## Fourth-root law for detecting two close emission rates

Two traps with nearly equal emission rates produce a transient close in shape to a single exponential. If the rates differ by a fraction $d$ of their mean, the part that a single exponential cannot reproduce is of order $d^2$. Setting this part equal to a fixed multiple of the noise gives a smallest detectable $d$ that varies as the square root of the noise and as the fourth root of the sampling interval.

### Premises and notation

The signal is the sum of two exponentials of equal amplitude,

$$
f(t)=\frac A2\left[\exp\!\left(-e_0\left(1+\tfrac d2\right)t\right)+\exp\!\left(-e_0\left(1-\tfrac d2\right)t\right)\right],
$$

where $A$ is the total amplitude, $e_0$ the mean emission rate and $e_0d$ the difference of the two rates. The premises are these.

1. Samples are taken at $t_j=(j+\tfrac12)\Delta t$, $j=0,1,2,\dots$, and the record covers the full decay.
2. Each sample is $y_j=f(t_j)+\varepsilon_j$. The errors $\varepsilon_j$ are uncorrelated, with mean zero and standard deviation $s$.
3. The spacing is fine: $h=e_0\Delta t\to0$ in all sums.
4. The baseline is known and has been subtracted. This premise is lifted further on.
5. The competing model is one exponential with free amplitude and free rate.

Use the dimensionless time $x=e_0t$ and the abbreviation $q=d^2/4$, with $0<q<1/3$. Write $f=AF$, so that

$$
F(x)=\exp(-x)\cosh\frac{xd}{2},
$$

and write $g_r(x)=\exp(-rx)$ for a single exponential of rate $re_0$. The inner product and norm are

$$
\langle u,v\rangle=\int_0^\infty u(x)\,v(x)\,dx,\qquad \|u\|^2=\langle u,u\rangle .
$$

Sums over samples become integrals because, by the geometric series,

$$
h\sum_{j=0}^{\infty}\exp\!\left(-a\left(j+\tfrac12\right)h\right)=\frac{h}{2\sinh(ah/2)}\;\longrightarrow\;\frac1a=\int_0^\infty \exp(-ax)\,dx .
$$

The products needed below are sums of such exponentials and of their derivatives with respect to $a$. Hence $\sum_j u(x_j)v(x_j)\to\langle u,v\rangle/h$.

### What rejection at $k$ standard deviations means

Let $b\,g_r$ be the single exponential closest to $F$, that is, the one that minimises $\|F-b\,g_r\|^2$ over $b$ and $r$. Call its rate parameter $r_*$ and its residual $R=F-b\,g_{r_*}$. Setting the derivatives with respect to $b$ and $r$ to zero gives

$$
\langle g_{r_*},R\rangle=0,\qquad b\,\langle \partial_r g_{r_*},R\rangle=0 .
$$

Since $F$ and $g_{r_*}$ are positive, $b=\langle F,g_{r_*}\rangle/\|g_{r_*}\|^2$ is positive too. The residual is therefore orthogonal both to $g_{r_*}$ and to its derivative with respect to the rate.

Now form a weighted sum of the data, normalised to unit standard deviation:

$$
z=\frac{\sum_j w(x_j)\,y_j}{s\sqrt{\sum_j w(x_j)^2}} .
$$

Require $w$ to be orthogonal to $g_{r_*}$ and $\partial_rg_{r_*}$. Then a single exponential of rate $r_*e_0$ gives $z$ a mean of zero, whatever its amplitude, and a small change of its rate leaves that mean at zero to first order. A nonzero mean of $z$ is thus evidence against a single exponential with a rate at or very near $r_*e_0$.

For the pair, the mean of $z$ is

$$
\bar z=\frac{A\,\langle w,F\rangle}{s\sqrt h\,\|w\|}=\frac{A\,\langle w,R\rangle}{s\sqrt h\,\|w\|}\le\frac{A\,\|R\|}{s\sqrt h}.
$$

The second form holds because $w$ is orthogonal to $b\,g_{r_*}=F-R$. The bound is the Cauchy–Schwarz inequality, and $w=R$ attains it. Rejection at $k$ standard deviations is defined by the condition that this largest mean equals $k$:

$$
k^2=\frac{A^2\|R\|^2}{s^2\,e_0\,\Delta t}. \tag{1}
$$

If the errors are also Gaussian, $z$ is Gaussian with unit standard deviation. At the threshold, the pair then gives $z>k$ with probability one half.

It remains to find $\|R\|^2$.

### The best single exponential

**Amplitude.** At fixed $r$, the quadratic function $\|F-b\,g_r\|^2$ of $b$ has its minimum at $b=\langle F,g_r\rangle/\|g_r\|^2$. The minimum value is

$$
Q(r)=\|F\|^2-P(r),\qquad P(r)=\frac{\langle F,g_r\rangle^2}{\|g_r\|^2}.
$$

The three integrals are elementary. First,

$$
\|F\|^2=\frac14\left[\frac1{2+d}+\frac1{2-d}+1\right]=\frac14\left[\frac1{1-q}+1\right]=\frac{2-q}{4(1-q)} .
$$

With $u=1+r$, the other two are

$$
\langle F,g_r\rangle=\frac12\left[\frac1{u+d/2}+\frac1{u-d/2}\right]=\frac{u}{u^2-q},\qquad \|g_r\|^2=\frac1{2r}.
$$

Therefore

$$
P(r)=\frac{2r\,u^2}{(u^2-q)^2}.
$$

**Rate.** The minimum of $Q$ is the maximum of $P$. The logarithmic derivative is

$$
\frac{d\ln P}{dr}=\frac1r+\frac2u-\frac{4u}{u^2-q}=-\frac{p(u)}{r\,u\,(u^2-q)},\qquad p(u)=u^3-2u^2+3qu-2q .
$$

For $r>0$ we have $u>1$, so the denominator is positive and the sign is set by $p$.

The cubic has one root in $u>1$. To see this, note that $p(1)=q-1<0$ and that $p'(u)=3u^2-4u+3q$ is an upward parabola with $p'(1)=3q-1<0$. For $u>1$, then, $p$ first falls and afterwards rises without bound, starting from a negative value. It crosses zero once. Hence $P$ rises up to this root and falls beyond it, and the root gives the global maximum.

For small $q$ the root lies near $u=2-q$. Direct substitution gives

$$
p(2-q)=-q(2-q)^2+3q(2-q)-2q=q^2(1-q),
$$

while $p'(2-q)=4+O(q)$. One Newton step shows that the root is $u_*=2-q+O(q^2)$, so

$$
r_*=1-q+O(q^2)=1-\frac{d^2}{4}+O(d^4).
$$

The fitted rate lies below the mean rate.

**Minimum value.** $P$ is stationary at $r_*$, so replacing $r_*$ by $1-q$, an error of order $q^2$, changes $P$ by order $q^4$. At $u=2-q$ the denominator factorises,

$$
u^2-q=4-5q+q^2=(4-q)(1-q),
$$

and therefore

$$
Q(1-q)=\frac{2-q}{4(1-q)}-\frac{2(2-q)^2}{(4-q)^2(1-q)}
=\frac{(2-q)\left[(4-q)^2-8(2-q)\right]}{4(1-q)(4-q)^2}.
$$

The square bracket equals $q^2$: its constant and linear terms cancel. Thus

$$
Q(1-q)=\frac{q^2(2-q)}{4(1-q)(4-q)^2}=\frac{q^2}{32}\left[1+q+O(q^2)\right].
$$

The change of order $q^4$ from the shift in $r$ falls within the remainder. With $q=d^2/4$,

$$
\|R\|^2=\frac{d^4}{512}\left[1+\frac{d^2}{4}+O(d^4)\right]. \tag{2}
$$

### The law

Inserting the leading term of (2) into (1) and solving for $d$ gives

$$
\boxed{\,d_{\min}=\left(\frac{512\,k^2s^2\,e_0\,\Delta t}{A^2}\right)^{1/4}\,} \tag{3}
$$

for small $d$, equal amplitudes, a known baseline and a finely sampled full decay.

Averaging $M$ independent transients replaces $s^2$ by $s^2/M$, so $d_{\min}$ varies as $M^{-1/4}$. Halving the smallest detectable separation takes 16 times as many transients.

### Shape of the residual

The time dependence of $R$ shows where the evidence lies. To order $d^2$, the pair is $F=\exp(-x)(1+d^2x^2/8)$. The fitted amplitude follows from $b=2ru/(u^2-q)$ at $r=1-q$:

$$
b=\frac{2(2-q)}{4-q}+O(q^2)=1-\frac{d^2}{16}+O(d^4).
$$

Subtracting $b\,g_{r_*}=\exp(-x)\,(1-d^2/16+d^2x/4)$ leaves

$$
R=\frac{d^2}{16}\,v(x)+O(d^4),\qquad v(x)=\exp(-x)\,(1-4x+2x^2). \tag{4}
$$

The polynomial is the Laguerre polynomial $L_2(2x)$. The functions $\exp(-x)L_n(2x)$ are mutually orthogonal with squared norm $1/2$, so $\|R\|^2=(d^2/16)^2/2$ to leading order, in agreement with (2). The residual is positive at the start, negative between $x=1-1/\sqrt2$ and $x=1+1/\sqrt2$, and positive again in the tail.

The residual changes sign twice, and at the large separation $d=1$ both sign changes come later than in the small-$d$ limit. The curves show the residual multiplied by $16/d^2$ against $x=e_0t$, once in the limiting form $v(x)$ and once as the full difference $F-b\,g_{r_*}$ for $d=1$, with $b$ and $r_*$ taken from the exact best fit.

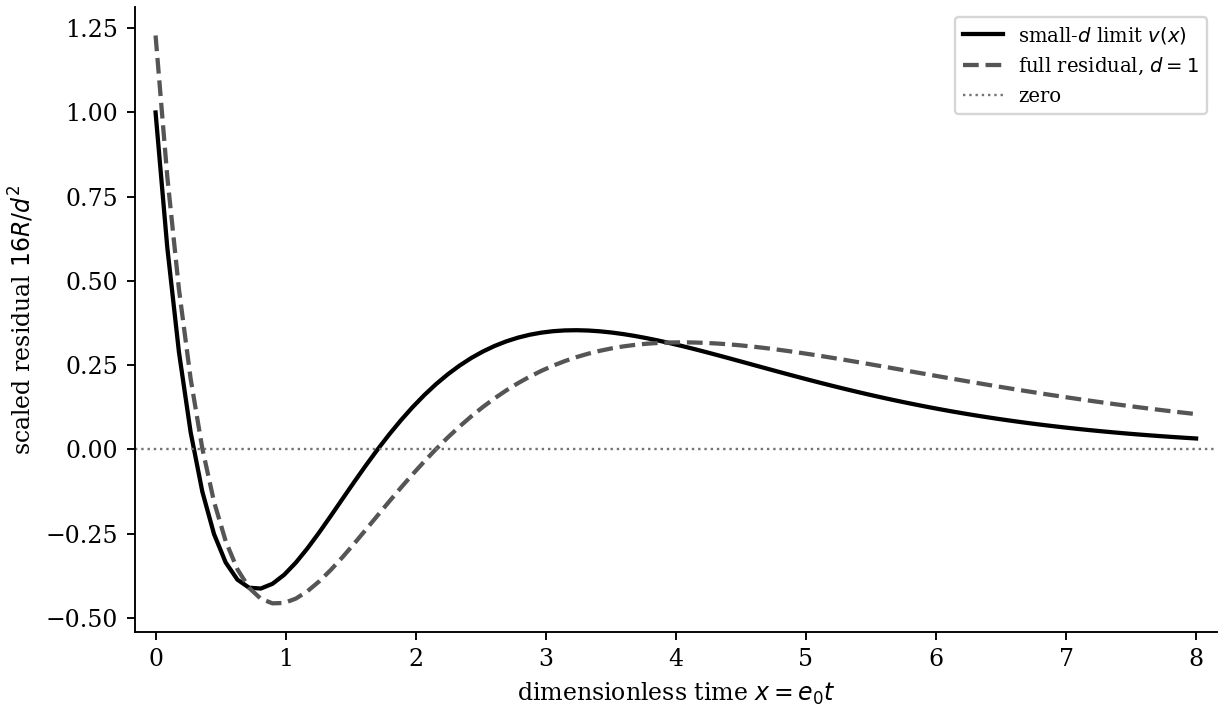

### Unknown baseline

Suppose that a constant is fitted along with the amplitude and rate, on a record of length $X=e_0t_{\max}$. The weight must then also be orthogonal to the constant function. Let $X$ be large enough that terms containing $\exp(-X)$ can be dropped, and let $\varphi_0=\exp(-x)$ and $\varphi_1=\exp(-x)(1-2x)$. To leading order in $d$, these two functions span the changes of amplitude and rate. Their integrals and that of $v$ are

$$
\int\varphi_0\,dx=1,\qquad \int\varphi_1\,dx=-1,\qquad \int v\,dx=1-4+4=1 .
$$

The part of the constant function orthogonal to $\varphi_0$ and $\varphi_1$ is $c=1-2\varphi_0+2\varphi_1$, with $\|c\|^2=X-2-2=X-4$. Since $v$ is orthogonal to $\varphi_0$ and $\varphi_1$, $\langle v,c\rangle=\int v\,dx=1$. Removing the component of $v$ along $c$ leaves the squared norm

$$
\frac12-\frac1{X-4}=\frac12\left(1-\frac2{X-4}\right).
$$

The usable residual power falls by the factor in brackets, and the threshold becomes

$$
d_{\min}^{\,\mathrm{free}}=d_{\min}\left(1-\frac{2}{X-4}\right)^{-1/4}. \tag{5}
$$

For $X\to\infty$ the factor tends to 1, and (3) holds for an unknown baseline as well.

### Illustration: a silicon Schottky diode

Consider a model silicon Schottky diode at fixed reverse bias, with uniform doping and two uniformly distributed majority-carrier traps. All traps in the depletion region are taken to emit without recapture, and the region near its edge where traps stay filled is left out. In the depletion approximation, $C^2$ is proportional to the density of fixed charge, $N-n(t)$. Here $N$ is the density with all traps empty and $n$ is the density of trapped carriers. With $C_\infty$ the final capacitance, the quantity

$$
y=\frac{C_\infty^2-C^2}{2C_\infty}=\frac{C_\infty}{2N}\,n(t)
$$

is linear in $n$. Equal initial trapped densities at the two levels therefore give two exponentials of equal amplitude.

The linearisation matters. For a single level with $y=A\exp(-x)$, the capacitance itself obeys

$$
C_\infty-C=A\exp(-x)+\frac{A^2}{2C_\infty}\exp(-2x)+\dots
$$

The weight $v$ responds to the second term with $\int v\exp(-2x)\,dx=1/27$, times $A^2/(2C_\infty)$. It responds to a genuine pair with $Ad^2/32$. Equating the two shows that one level, analysed in $C$ instead of $C^2$, imitates a pair with

$$
d_{\mathrm{false}}=\sqrt{\frac{16A}{27C_\infty}} .
$$

The conditions are a transient of $A=$ 1 pF, noise of $s=$ 0.1 fF per sample, a sampling interval of 0.1 ms, a record of 0.4 s, a temperature of 200 K and a criterion of $k=$ 3. The mean emission rate is assumed to be 50 s$^{-1}$ and the final capacitance is assumed to be 100 pF.

To first order, noise in $C$ enters $y$ multiplied by $C/C_\infty$. This ratio rises from $\sqrt{1-2A/C_\infty}=$ 0.990 to 1, so using $s$ for every sample slightly overstates the noise.

With $e_0\Delta t=$ 0.00500, equation (3) gives

$$
d_{\min}=0.0219.
$$

The final capacitance is fitted as a free baseline. The record spans $X=$ 20 decay times, and (5) raises the threshold to

$$
d_{\min}^{\,\mathrm{free}}=0.0227.
$$

The two rates at this threshold are 50.57 s$^{-1}$ and 49.43 s$^{-1}$. With a known baseline, the false separation from an analysis in $C$ would be $d_{\mathrm{false}}=$ 0.0770. This exceeds $d_{\min}$, so the quadratic term in the expansion of $C_\infty-C$ cannot be neglected here.

If the two levels have equal emission prefactors and rates proportional to $\exp(-E/k_BT)$, the threshold corresponds to an energy difference of

$$
\Delta E=k_BT\ln\frac{1+d/2}{1-d/2}=0.390\ \text{meV}.
$$

This is the smallest level separation that the model diode's transient reveals at 3 standard deviations under the stated conditions.